THOMPSON ENERGY DISTRIBUTION OF SPUTTERED ATOMS

RESULT

Let an isotropic collision cascade bring atoms to the surface of a solid with a flux proportional to ε^(2m−2), where ε is the kinetic energy inside the solid, and let the atoms leave across a planar barrier of height U. The flux outside, per unit surface area, energy and solid angle, is then

J(E,θ) = A E cos θ / (E + U)^(3−2m),   0 < E < Emax.   (1)

Here E is the kinetic energy outside, θ the angle from the outward surface normal, A a constant and Emax the cutoff outside. For 0 ≤ m < 1/2 the following statements hold.

(a) The spectrum peaks at Ep = U/(2 − 2m), provided that Ep < Emax.

(b) With s = 1 + Emax/U, the mean energy per emitted atom is

⟨E⟩ = U K1(s)/K0(s),   (2)

K0(s) = [1 − s^(2m−1)]/(1 − 2m) − [1 − s^(2m−2)]/(2 − 2m),   (3)

K1(s) = [s^(2m) − 1]/(2m) − 2[1 − s^(2m−1)]/(1 − 2m) + [1 − s^(2m−2)]/(2 − 2m).   (4)

At m = 0 the first term of K1 is replaced by its limit ln s.

(c) For m = 0 and Emax ≫ U the mean becomes

⟨E⟩ ≈ 2U [ln(Emax/U) − 3/2].   (5)

PREMISES AND CONVENTIONS

P1. Inside the solid, at the surface, ψ(ε) is the number of atoms per unit time, unit energy, unit solid angle and unit area perpendicular to their direction of motion. For all directions pointing towards the surface,

ψ(ε) = A ε^(2m−2) for U < ε < εc, and ψ = 0 for ε ≥ εc.

The flux is isotropic in the sense that ψ does not depend on direction. The constant m sets the steepness of the cascade spectrum, and εc is a sharp cutoff.

P2. The potential energy of an atom depends only on the coordinate along the surface normal. It rises monotonically by U > 0 from the inside to the outside.

P3. Atoms move classically through the barrier and do not collide there.

Angles are measured from the outward normal: α inside and θ outside. The corresponding solid angle elements are dω = sin α dα dφ and dΩ = sin θ dθ dφ. Averages are taken over the emitted flux, so each emitted atom counts once.

PROOF

Step 1. Refraction at the barrier

Energy conservation gives

ε = E + U.   (6)

By P2 the force acts along the normal, so the momentum parallel to the surface is conserved. For an atom of mass M this momentum is √(2Mε) sin α inside and √(2ME) sin θ outside. Equating the squares gives

ε sin²α = E sin²θ.   (7)

The azimuth φ is unchanged, because the direction of the parallel momentum is unchanged. Subtracting (7) from (6) gives

ε cos²α = E cos²θ + U.   (8)

An atom therefore escapes if the part of its kinetic energy that belongs to the normal motion, ε cos²α, exceeds U. Conversely, each outside pair (E,θ) with E > 0 and 0 ≤ θ < π/2 belongs to one inside pair: ε follows from (6), and α in the range 0 to π/2 follows from (7). The map between escaping atoms inside and emitted atoms outside is thus one-to-one. The cutoff outside is Emax = εc − U, so that s = εc/U.

Step 2. Change of the solid angle

Since d(sin²θ) = 2 sin θ cos θ dθ, the solid angle elements satisfy

cos θ dΩ = ½ d(sin²θ) dφ,   cos α dω = ½ d(sin²α) dφ.

At fixed energy, (7) gives d(sin²α) = (E/ε) d(sin²θ). Hence

cos α dω = [E/(E + U)] cos θ dΩ.   (9)

The full change of variables also includes the energy. By (6), ε does not depend on θ, and ∂ε/∂E = 1. The Jacobian matrix of (ε, sin²α) with respect to (E, sin²θ) is therefore triangular, and its determinant is the product of its diagonal elements, 1 · E/(E + U). Thus (9) may be multiplied by dε = dE without a further factor.

Step 3. Conservation of the number of atoms

Atoms moving at angle α cross unit area of the surface at the rate ψ(ε) cos α dε dω, because this area presents the projection cos α to their direction. By P3 and the one-to-one map, the same atoms appear outside:

J(E,θ) dE dΩ = ψ(ε) cos α dε dω.

Inserting P1, (6) and (9) gives

J(E,θ) = A (E + U)^(2m−2) · [E/(E + U)] cos θ = A E cos θ/(E + U)^(3−2m),

which is (1). The barrier thus contributes the factor E/(E + U), which raises the exponent in the denominator from 2 − 2m to 3 − 2m.

Step 4. Energy spectrum

The integral of cos θ dΩ over the outer hemisphere is π. The spectrum summed over directions is therefore

j(E) = π A E/(E + U)^(3−2m).   (10)

The same result follows from counting inside the solid. At energy ε, the atoms with cos²α > U/ε escape. The integral of cos α dω over this cone is

2π ∫ cos α sin α dα = π(1 − U/ε) = πE/(E + U).

Multiplication by ψ(E + U) reproduces (10).

For E ≪ U the spectrum rises in proportion to E. For U ≪ E < Emax it falls as E^(2m−2), the power law of the cascade inside.

Step 5. Position of the peak

The logarithmic derivative of (10) is

d ln j/dE = 1/E − (3 − 2m)/(E + U) = [U − (2 − 2m)E]/[E(E + U)].

The denominator is positive. The numerator is positive below E = U/(2 − 2m) and negative above it, so this energy is the maximum, as stated in (a). The factor cos θ in (1) does not depend on E, so the peak lies at the same energy for every emission angle θ < π/2.

Step 6. Normalisation

Put y = 1 + E/U, so that E = U(y − 1) and dE = U dy. The limits E = 0 and E = Emax become y = 1 and y = s. Then

∫ E (E + U)^(2m−3) dE = U^(2m−1) ∫ (y − 1) y^(2m−3) dy = U^(2m−1) ∫ [y^(2m−2) − y^(2m−3)] dy.

Integrating the two powers from 1 to s gives U^(2m−1) K0(s), with K0 as in (3). The normalised spectrum is therefore

f(E) = U^(1−2m) E/[K0(s) (E + U)^(3−2m)].   (11)

For m < 1/2 both powers of s in (3) vanish as s → ∞, and

K0 → 1/(1 − 2m) − 1/(2 − 2m) = 1/[(1 − 2m)(2 − 2m)].

The number of emitted atoms thus stays finite without a cutoff. For m = 0 the normalised spectrum in this limit is 2UE/(E + U)³.

Step 7. Mean energy

The same substitution gives

∫ E² (E + U)^(2m−3) dE = U^(2m) ∫ (y − 1)² y^(2m−3) dy = U^(2m) ∫ [y^(2m−1) − 2y^(2m−2) + y^(2m−3)] dy.

Integration from 1 to s yields U^(2m) K1(s), with K1 as in (4). Division by U^(2m−1) K0(s) gives (2).

As s → ∞ the second and third terms of K1 stay finite. The first grows as s^(2m)/(2m) for 0 < m < 1/2 and as ln s for m = 0, while K0 stays finite. The mean energy therefore diverges without a cutoff, and a value of ⟨E⟩ has to be stated together with Emax.

Step 8. The case m = 0

Since s^(2m) = exp(2m ln s), the first term of K1 tends to ln s as m → 0. Collecting the remaining terms gives

K1 = ln s − 3/2 + 2/s − 1/(2s²),

K0 = (1 − 1/s) − ½(1 − 1/s²) = ½(1 − 1/s)².

Hence

⟨E⟩ = 2U [ln s − 3/2 + 2/s − 1/(2s²)]/(1 − 1/s)².   (12)

For large s, the denominator differs from 1 by a term of order 1/s. Its effect on the mean is of order U (ln s)/s, which tends to zero. The terms 2/s and 1/(2s²) also vanish, and ln s − ln(Emax/U) = ln(1 + U/Emax) → 0. What remains is (5). This completes the proof.

NUMERICAL ILLUSTRATION

Consider a model aluminium target struck by Al⁺ ions of 300 eV. The barrier height U = 3.4 eV and the exponent parameter m = 0.2 are assumed. The kinetic energy of the ion on entering the solid is taken as 300 eV.

To choose the cutoff, take the ion and the target atom to have equal masses. In a head-on elastic collision with an atom at rest, the transferred fraction of the energy is 4M₁M₂/(M₁ + M₂)², which equals 1 for M₁ = M₂. The first recoil can thus receive the whole ion energy, and the model sets εc = 300 eV. Outside the surface this gives

Emax = εc − U = 296.6 eV,   s = εc/U = 88.24.

The spectrum is proportional to E/(E + U)^p with p = 3 − 2m = 2.6. Its peak lies at

Ep = U/(2 − 2m) = 2.125 eV.

Equations (3) and (4) give K0 = 0.9288 and K1 = 10.02. The mean energy is therefore

⟨E⟩ = U K1/K0 = 36.7 eV.

The mean is more than ten times the peak energy, because the slowly falling tail carries much of the energy. The fraction of atoms emitted with less than the mean energy is K0(1 + ⟨E⟩/U)/K0(s) = 72.6 %, so most atoms leave with less than the mean.

With the same U and cutoff but m = 0, equation (12) gives 20.9 eV, and the large-cutoff form (5) gives 20.2 eV. In this model, raising m from 0 to 0.2 thus lifts the mean energy from 20.9 eV to 36.7 eV.

The mean energies for m = 0 and m = 0.2 are compared in the figure as functions of the cutoff εc, together with the large-cutoff form (5), all at U = 3.4 eV. Both means rise with the cutoff, and the gap between them widens. For m = 0 the form (5) lies below the full result (12) at small cutoffs and approaches it as εc grows.

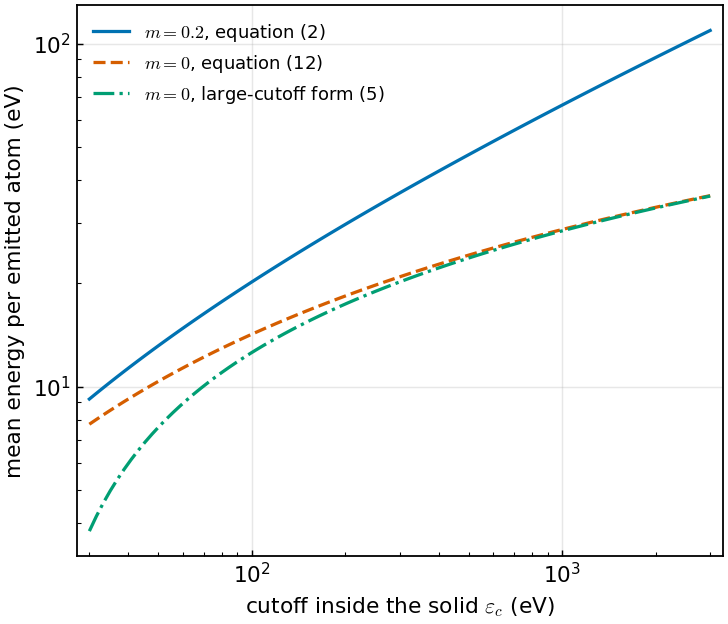

